# Linewidth of a non-linear spin-torque oscillator: limits and scaling

## Premises

A mode $c=\sqrt p\,e^{-i\phi}$ with energy $\epsilon p$ ($\epsilon$ constant) obeys

$$\dot c=-[i\omega(p)+\Gamma_+(p)-\Gamma_-(p)]c+f.$$

The noise is circular and Gaussian, with $\langle f(t)f^*(t')\rangle=2D\delta(t-t')$. Taking $D=\Gamma_+k_BT/\epsilon$ gives an undriven linear mode the mean energy $k_BT$.

Damping $\Gamma_+$ balances spin torque $\Gamma_-$ at $p_0$. There define $E_0=\epsilon p_0$, $N=d\omega/dp$ and $\Gamma_p=p_0\,d(\Gamma_+-\Gamma_-)/dp>0$. Linearising,

$$\delta\dot p=-2\Gamma_p\delta p+2\sqrt{p_0}\,\xi_1,\qquad \dot\phi=\omega(p_0)+N\delta p+\xi_2/\sqrt{p_0},$$

with independent noises of correlation $D\delta(t-t')$. Amplitude deviations thus relax at $2\Gamma_p$. We seek $W$, the full angular-frequency width at half maximum of the spectrum of $e^{-i\phi}$.

## Dimensional analysis

**Predict:** how many dimensionless groups fix $W/\Gamma_p$?

Two. Scaling $\delta p$ by $p_0$ leaves three rates: $\Gamma_p$, $Np_0$ and $\Delta_0=D/p_0=\Gamma_+k_BT/E_0$. Choose

$$\nu=Np_0/\Gamma_p,\qquad b=\Delta_0/4\Gamma_p,$$

and abbreviate $a=\nu^2b$, $s=a+b$, $\tau=2\Gamma_p|t|$.

The first linearised equation gives $\langle\delta p(t)\delta p(0)\rangle=4bp_0^2e^{-\tau}$, so linearisation requires $4b\ll1$: this defines "well above threshold". Integrating twice and adding the direct phase noise gives the phase variance $\sigma^2$, hence the correlation

$$K=e^{-\sigma^2/2}=\exp[-b\tau-a(\tau-1+e^{-\tau})].$$

Expanding in $ae^{-\tau}$, with $x$ the detuning divided by $2\Gamma_p$, yields the spectrum

$$S(x)=\int_0^\infty K\cos x\tau\,d\tau=e^a\sum_{n=0}^\infty\frac{(-a)^n}{n!}\frac{s+n}{(s+n)^2+x^2}.$$

## Slow phase diffusion

**Predict:** which term dominates for $a\ll1$?

The $n=0$ Lorentzian does. Its full width is $4\Gamma_ps$, or

$$\boxed{\Delta=\Gamma_+(p_0)\frac{k_BT}{E_0}(1+\nu^2).}$$

Direct phase noise dominates for $|\nu|\ll1$, with relative correction $\nu^2$. Converted amplitude noise dominates for $|\nu|\gg1$, with relative correction $\nu^{-2}$. They cross at $|\nu|=1$.

Including $n=1$ gives $S\propto s/(s^2+x^2)-a$ near the peak. Half height lies at $x^2\simeq s^2(1-2as)$, so

$$W\simeq\Delta(1-as).$$

## Fast dephasing

**Predict:** does $W\propto T$ survive for $a\gg1$?

No. Put $u=\sqrt a\,\tau$ and drop $b\ll1$. Then $K\simeq e^{-u^2/2}[1+u^3/(6\sqrt a)]$. The leading term gives a Gaussian line of width

$$W_G=4\Gamma_p\sqrt{2a\ln2}\propto\sqrt T,$$

with the other parameters fixed. Perturbing the half-height condition $\int_0^\infty(\cos yu-\tfrac12)K\,du=0$, where $y=x/\sqrt a$, about $y_0=\sqrt{2\ln2}$ gives $W\simeq W_G(1-C/\sqrt a)$, with

$$C=\frac{\sqrt{2/\pi}}{6\ln2}\int_0^\infty u^3(\tfrac12-\cos y_0u)e^{-u^2/2}du=0.351.$$

For $|\nu|\gg1$, the asymptotes $\Delta$ and $W_G$ cross at $a=2\ln2$.

## A Co/Ni nanocontact model

Represent the free layer by one mode with $\Gamma_+=\Gamma$ and $\Gamma_-=\Gamma\zeta(1-p)$, where $\zeta$ is current divided by threshold current. Assume $\Gamma=2$ ns⁻¹, $N/2\pi=-5$ GHz and $\epsilon=100$ eV; the results belong to this model. Then

$$p_0=1-\frac1\zeta,\quad\Gamma_p=\Gamma(\zeta-1),\quad\nu=\frac{N}{\Gamma\zeta},\quad b=\frac{k_BT}{\epsilon}\frac{\zeta}{4(\zeta-1)^2}.$$

At 300 K, linearisation needs $\zeta-1\gg\sqrt{k_BT/\epsilon}=0.016$. Solving $S(x)=S(0)/2$ for $W=4\Gamma_px$ gives:

| $\zeta$ | $\nu$ | $a$ | $\Delta/2\pi$ (MHz) | $W/2\pi$ (MHz) |
|---|---|---|---|---|
| 2 | −7.85 | 0.00797 | 10.3 | 10.3 |
| 1.2 | −13.1 | 0.332 | 85.1 | 79.5 |
| 1.1 | −14.3 | 1.45 | 185 | 128 |

**Predict:** as the current falls, which premise fails first, $a\ll1$ or $4b\ll1$?

Slow diffusion fails first, because $a/4b=\nu^2/4>1$ here. The crossover $a=2\ln2$ occurs at $\zeta=1.10$, where $4b$ is still 0.027.

The current ratio $\zeta$ is varied in the plot, which compares the full width $W$ with its limits $\Delta$ and $W_G$ at 300 K, with $\Gamma$, $N$ and $\epsilon$ fixed at their assumed values. At the larger currents $W$ follows $\Delta$. As the current falls through the crossover, $\Delta$ rises steeply, whereas $W$ stays below both limits and bends towards the nearly constant $W_G$.

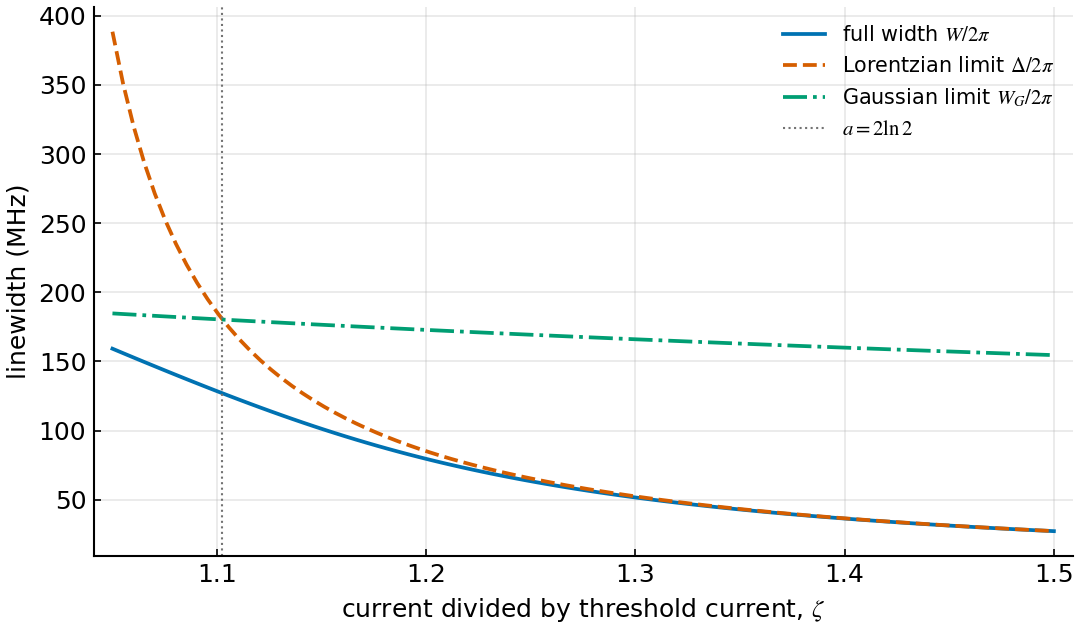

